PARTIAL PHONON DENSITIES OF STATES IN SrTiO₃: SUM RULES AND THE LIMIT ω → 0

Premises and conventions
• Harmonic crystal, N cells, periodic boundaries; n atoms k per cell, masses M_k, M = Σ_k M_k. Cartesian index a.
• Φ_ab(0k; lk′): second derivatives of the potential energy; R_l: lattice vectors.
• All ω² ≥ 0. As q → 0, three acoustic frequencies vanish; all other frequencies, and the acoustic ones away from q = 0, stay above a positive bound.
• SrTiO₃: cubic five-atom cell, force constants assumed to meet these premises. Masses: Sr 87.62 amu, Ti 47.867 amu, O 15.999 amu.
• Wanted: the share of each atom in the total density g(ω) as ω → 0, with N → ∞ taken first.

1. WRONG ATTEMPT (its answer is false)

(W1) Solve Σ_k′b Φ_ka,k′b(q) u_b(k′) = M_k ω² u_a(k), where Φ(q) is the lattice Fourier sum of the force constants. Scale each solution to Σ_ka |u_a(k)|² = 1.
(W2) "The modes of one q form an orthonormal basis, so Σ_j |u_a(k;qj)|² = 1." Hence take
  p_ka(ω) = (1/N) Σ_qj |u_a(k;qj)|² δ(ω − ω_qj).
(W3) As ω → 0 all atoms of a cell move alike, so each atom has Σ_a |u_a(k)|² → 1/n = 1/5.
(W4) False answer: Sr 1/5, Ti 1/5, the three O together 3/5.

2. Symptom

The sum over k and a does give g(ω), because each u has unit length. That check misses the fault. The weight of a single atom reveals it.

Let e be the orthonormal eigenvectors of the mass-weighted problem (section 4). Then u is e_a(k)/√M_k, rescaled to unit length:
  |u_a(k)|² = μ |e_a(k)|²/M_k,  1/μ = Σ_k′b |e_b(k′)|²/M_k′.
• 1/μ is a weighted mean of the 1/M_k′. Sr is the heaviest atom, so μ ≤ M_Sr.
• Therefore ∫ p_Sr,a dω ≤ (1/N) Σ_qj |e_a(Sr;qj)|² = 1.
• For acoustic modes at q → 0, μ → M/n = 36.7 amu, below M_Sr. By continuity this holds in a whole region around q = 0, so the weight is strictly below 1.

One Sr coordinate thus counts as less than one degree of freedom.

Model number: a single periodic cell (q = 0), one coordinate per atom, every pair of atoms coupled by the same assumed spring constant K. K cancels from the weights. Integrated p: Sr 0.497, Ti 0.840, each O 1.22. Each should be 1.

3. Faulty line

(W2). Solutions of (W1) with different ω at one q are orthogonal with the masses as metric:
  Σ_ka M_k u_a(k;qj)* u_a(k;qj′) = 0.
With unequal masses this does not give Σ_ka u* u′ = 0, so completeness in the form used is lost.

4. Mended derivation

Put e_a(k) ∝ √M_k u_a(k). The e are eigenvectors of the Hermitian matrix
  D_ka,k′b(q) = (M_k M_k′)^(−1/2) Σ_l Φ_ab(0k; lk′) exp(iq·R_l),
with eigenvalues ω²_qj, and are chosen orthonormal. Define
  g_ka(ω) = (1/N) Σ_qj |e_a(k;qj)|² δ(ω − ω_qj).

(a) Unit weight. The matrix with columns e(qj) is unitary, so its rows have unit length too: Σ_j |e_a(k;qj)|² = 1. There are N values of q, hence
  ∫ g_ka dω = 1.

(b) Second moment. The spectral form of D gives Σ_j |e_a(k;qj)|² ω²_qj = D_ka,ka(q). Averaging over q leaves the term R_l = 0:
  ∫ ω² g_ka dω = Φ_aa(0k; 0k)/M_k.

(c) Total. Each e has unit length, so
  Σ_ka g_ka(ω) = (1/N) Σ_qj δ(ω − ω_qj) = g(ω), of weight 3n.

(d) Low frequency. By the premises, modes with ω → 0 are acoustic with q → 0. A uniform translation costs no energy, so u_a(k) → the same vector for all k. With Σ_ka |e_a(k)|² = 1:
  e_a(k) → √(M_k/M) ε_a, |ε| = 1.
Every mode at ω then gives atom k the share Σ_a |e_a(k)|² → M_k/M. With g_k = Σ_a g_ka,
  g_k(ω)/g(ω) → M_k/M as ω → 0.

In the model of section 2, (b) reads (n − 1) K/M_k, since each atom has n − 1 springs.

5. Size of the error in SrTiO₃

M = 183 amu. Shares of g as ω → 0:

Atoms | wrong | right | wrong/right
Sr | 1/5 | 0.478 | 0.419
Ti | 1/5 | 0.261 | 0.767
3 O | 3/5 | 0.262 | 2.29

The ratio is M/(n M_k): the slip understates Sr by more than half and overstates O by more than a factor of two. It also names the wrong leader: Sr, not the oxygen sublattice, has the largest share. Within the premises, these limits depend on the masses alone.

How heavy must the atom on the Sr site be to take a larger share than the three O together? The plot varies its mass, with Ti and O kept at 47.867 and 15.999 amu; Ti is left out, since its right share nearly coincides with that of the three O. The right curves cross at 48.0 amu, well below the mass of Sr, whereas the wrong shares stay constant and put oxygen ahead at every mass.

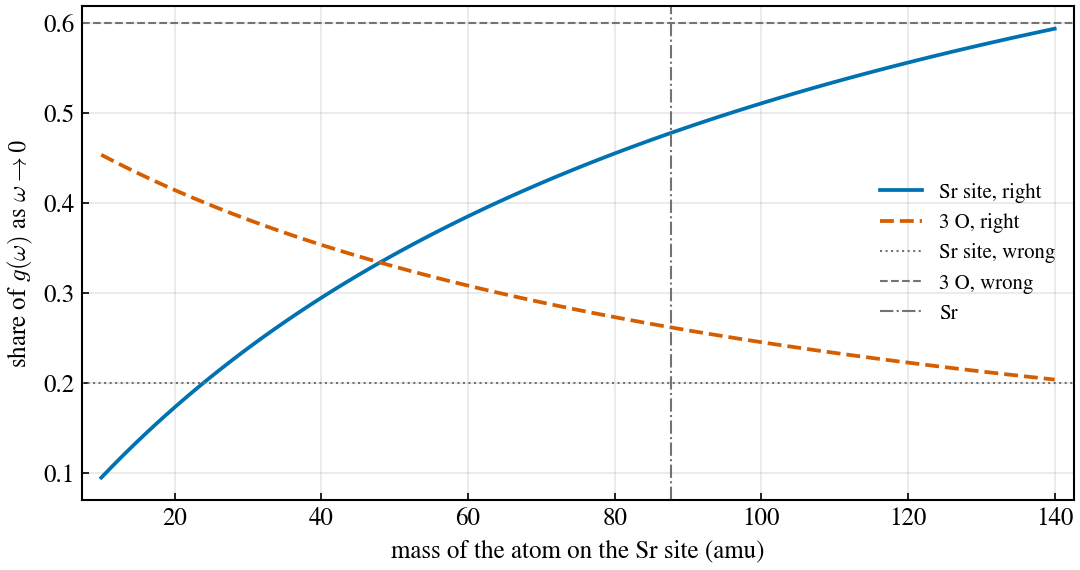

